The next calculation is four integrals: the overlap of a thermal function $G(\tau)$ with each of four cosine waves,

$$C_l=\int_{-\beta}^{\beta}G(\tau)\cos(\pi l\tau/\beta)\,d\tau .$$

$G$ describes a single fermion level in equilibrium, with energy $\xi$ above the chemical potential. Here $\tau$ is imaginary time and $\beta$ the inverse temperature ($\hbar=k_B=1$). With mean occupation $f=1/(e^{\beta\xi}+1)$, $G$ is $fe^{-\xi\tau}$ for negative $\tau$ and $-(1-f)e^{-\xi\tau}$ for positive $\tau$.

**Step 1: predict the zeros.** Start with the two black dots on the blue curve and compare their distances from the grey line. Then follow the dotted lines down and sort the yellow waves: in which rows do the dots keep their height, and in which do they change sides?

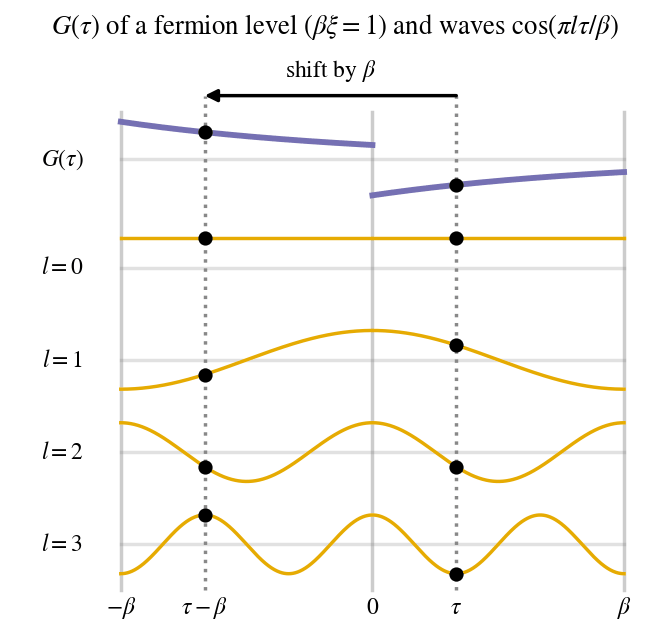

The blue dots lie equally far from their line, on opposite sides: $G(\tau-\beta)=-G(\tau)$. Where a wave keeps its height, the products at the two dots therefore cancel. Sliding the pair across the figure covers the whole interval, so $C_l=0$ for that row. Write down your two zeros before computing.

**Step 2: integrate.** Treat the two sides of $\tau=0$ separately, because the blue curve jumps there. With $\beta\xi=1$, the surviving rows should give

$$C_l=-\frac{2\beta}{1+\pi^2l^2},$$

so the larger survivor is about 8 times the smaller in magnitude.

**Step 3: change the particle.** Repeat with a boson mode at the same $\beta\xi$. With $N=1/(e^{\beta\xi}-1)$, its branches are $-Ne^{-\xi\tau}$ on the left and $-(1+N)e^{-\xi\tau}$ on the right. Since $Ne^{\beta\xi}=1+N$, its two dots would sit at equal height, on the same side of the line. The rows that vanished should now survive, and the others should vanish.

Check the new survivors against the formula in step 2. It should hold unchanged: at equal $\beta\xi$, the particle type decides which $l$ are allowed, while the formula for their overlaps stays the same.